Volume and enthalpy fluctuations of a metal vapour under a piston

Copper vapour for metal deposition is modelled here as N noninteracting, structureless classical atoms in a cylinder. The walls hold the temperature T, and a frictionless piston applies a constant pressure P. How do the equilibrium fluctuations respond if we heat the vapour, raise the pressure, add atoms, change the metal, pair the atoms or lock the piston?

Fluctuations and response coefficients

Define the instantaneous enthalpy H = E + PV, where E is the energy of the gas without the piston and V is its volume. Angle brackets denote ensemble means, δA = A − ⟨A⟩, and k is Boltzmann's constant. We count volumes with the measure dV, so the isothermal-isobaric partition function is

Δ = (1/V₀) ∫ dV Σ exp(−H/kT).

The integral runs from 0 to ∞, the sum covers the states at volume V, and V₀ is a constant reference volume. The state energies have no explicit dependence on T or P.

Differentiating the normalised weight with respect to T multiplies it by δH/(kT²). Differentiating with respect to P multiplies it by −δV/(kT). Define the heat capacity C_P = ∂⟨H⟩/∂T and the expansion coefficient α_P = (∂⟨V⟩/∂T)/⟨V⟩ at fixed P, and the compressibility κ_T = −(∂⟨V⟩/∂P)/⟨V⟩ at fixed T. Then, at fixed N,

⟨δH²⟩ = kT² C_P,   (1)
⟨δV²⟩ = kT⟨V⟩κ_T,   (2)
⟨δV δH⟩ = kT²⟨V⟩α_P.   (3)

The ideal gas

Let each particle have f quadratic kinetic energy terms, with f = 3 for an atom. The sum over states is (bT^(f/2)V)^N/N!, with b independent of T, P and V. For atoms bT^(3/2) = 1/λ³, where λ = h/√(2πmkT), m is the atomic mass and h is Planck's constant. The volume integral gives

Δ = (bT^(f/2))^N (kT/P)^(N+1)/V₀.

From ⟨V⟩ = −kT ∂lnΔ/∂P and ⟨H⟩ = kT² ∂lnΔ/∂T we obtain

⟨V⟩ = (N + 1)kT/P,   ⟨H⟩ = [(f/2 + 1)N + 1]kT.

Hence κ_T = 1/P, α_P = 1/T and C_P = [(f/2 + 1)N + 1]k. With σ for a standard deviation, equations (1) to (3) become

σ_H² = [(f/2 + 1)N + 1](kT)²,   (4)
σ_V² = (N + 1)(kT/P)²,   (5)
⟨δV δH⟩ = (N + 1)(kT)²/P.   (6)

The weight factorises into a volume part and a momentum part, so E and V are independent. The enthalpy variance therefore splits into a kinetic part, (fN/2)(kT)², and a piston part, P²σ_V². The correlation coefficient r = ⟨δV δH⟩/(σ_V σ_H) obeys

r² = (N + 1)/[(f/2 + 1)N + 1],   (7)

which is the piston's share of that variance.

Reference state

Take N = 1000, T = 2000 K, P = 1 Pa and m = 63.5 amu. The condition for classical statistics, Pλ³/(kT) ≪ 1, is met, since this ratio is 4.26 × 10⁻¹⁵. We find

⟨V⟩ = 27.6 µm³,   σ_V = 0.874 µm³,
σ_H = 8.62 eV,   ⟨δV δH⟩ = 4.76 eV·µm³,   r = 0.633.

Predictions by reasoning

Each change starts from the reference state.

A. Heat to 2500 K. The mean volume grows as T while κ_T and C_P stay fixed. By (1) and (2), both widths grow as T. The product ⟨V⟩α_P is unchanged, so by (3) the covariance grows as T².

B. Double the pressure. Both ⟨V⟩ and κ_T halve, so σ_V halves. Since α_P is unchanged, the covariance halves too. The width σ_H stays the same, because the doubled P offsets the halved δV in P δV.

C. Double the number of atoms. Both ⟨V⟩ and C_P nearly double, while κ_T and α_P stay fixed. The covariance nearly doubles, and both widths grow by about √2.

D. Replace copper by aluminium, of mass 27.0 amu, in the same model. The gas remains classical, with Pλ³/(kT) = 1.54 × 10⁻¹⁴. The mass enters Δ through the constant b, which drops out of the derivatives of lnΔ. None of the three covariances changes.

E. Bind the atoms into N/2 model dimers, assumed rigid, classically rotating and unable to dissociate. Two rotational terms make f = 5, and the constant binding energy drops out of δH. The mean volume nearly halves, so the covariance nearly halves and σ_V falls by a factor of about √2. The heat capacity falls less, from (5N/2 + 1)k to (7N/4 + 1)k, so σ_H falls less than σ_V. Rotation adds enthalpy fluctuations that are independent of V, so r falls.

F. Lock the piston at the mean volume. The ensemble becomes canonical, with δV = 0. The covariance vanishes, and with P kept as a constant in H we have δH = δE. The kinetic part of the variance remains, so σ_H falls by the factor √(1 − r²), with r taken from the reference state.

Calculation

Cases A to E follow from (4) to (7), and case F from σ_H² = (3N/2)(kT)². The first three numerical columns are ratios to the reference state; the last is r itself.

Change | σ_V ratio | σ_H ratio | Covariance ratio | r
A. Heating | 1.250 | 1.250 | 1.5625 | 0.633
B. Double pressure | 0.500 | 1.000 | 0.5000 | 0.633
C. Double number | 1.414 | 1.414 | 1.9990 | 0.633
D. Aluminium | 1 | 1 | 1 | 0.633
E. Dimers | 0.707 | 0.837 | 0.5005 | 0.535
F. Locked piston | 0 | 0.774 | 0 | undefined

With the piston free, the relative volume fluctuation is σ_V/⟨V⟩ = 1/√(N + 1), so temperature, pressure and mass leave it at 3.16 %. Doubling the number of atoms lowers it to 2.24 %, and pairing them raises it to 4.47 %.

Does the correlation between volume and enthalpy fade, as the relative volume fluctuation does, when the sample grows? The plot shows r and σ_V/⟨V⟩ against N for free atoms and for the same atoms bound into N/2 dimers; none of the curves depends on T, P or m. The relative fluctuation falls towards zero, but r levels off at 0.632 for atoms and 0.535 for dimers, because by (7) the piston keeps a finite share of the enthalpy variance.

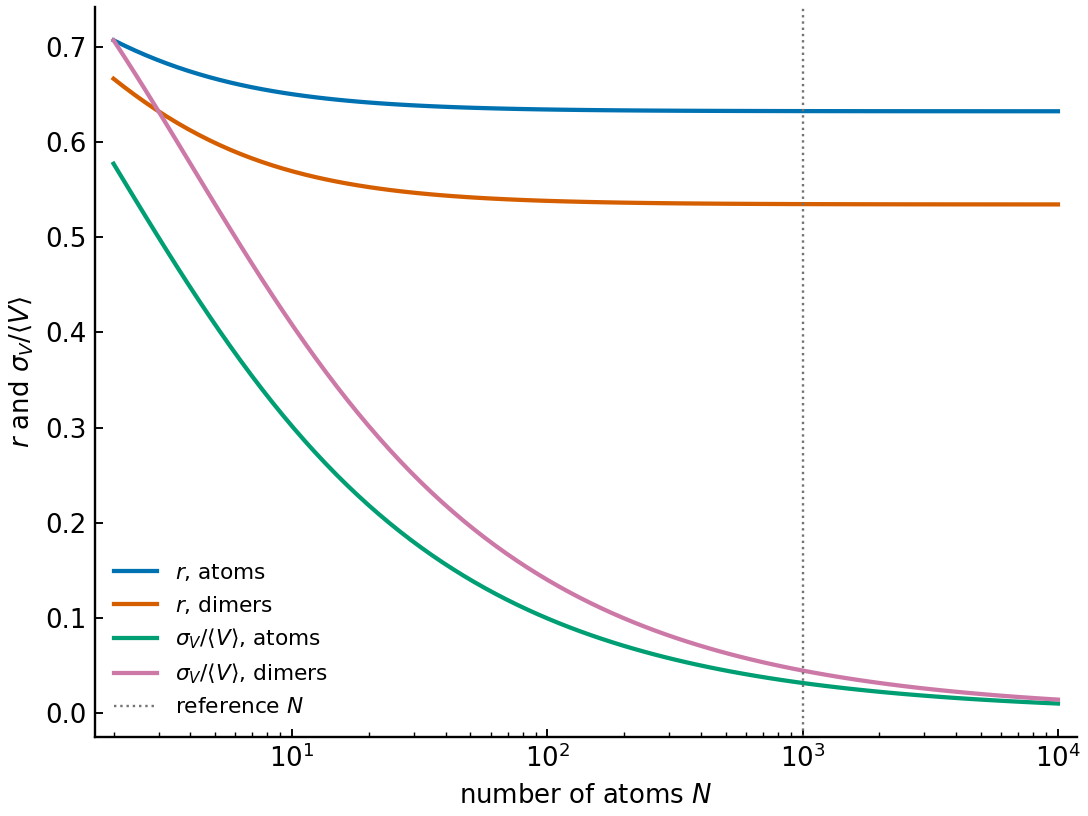

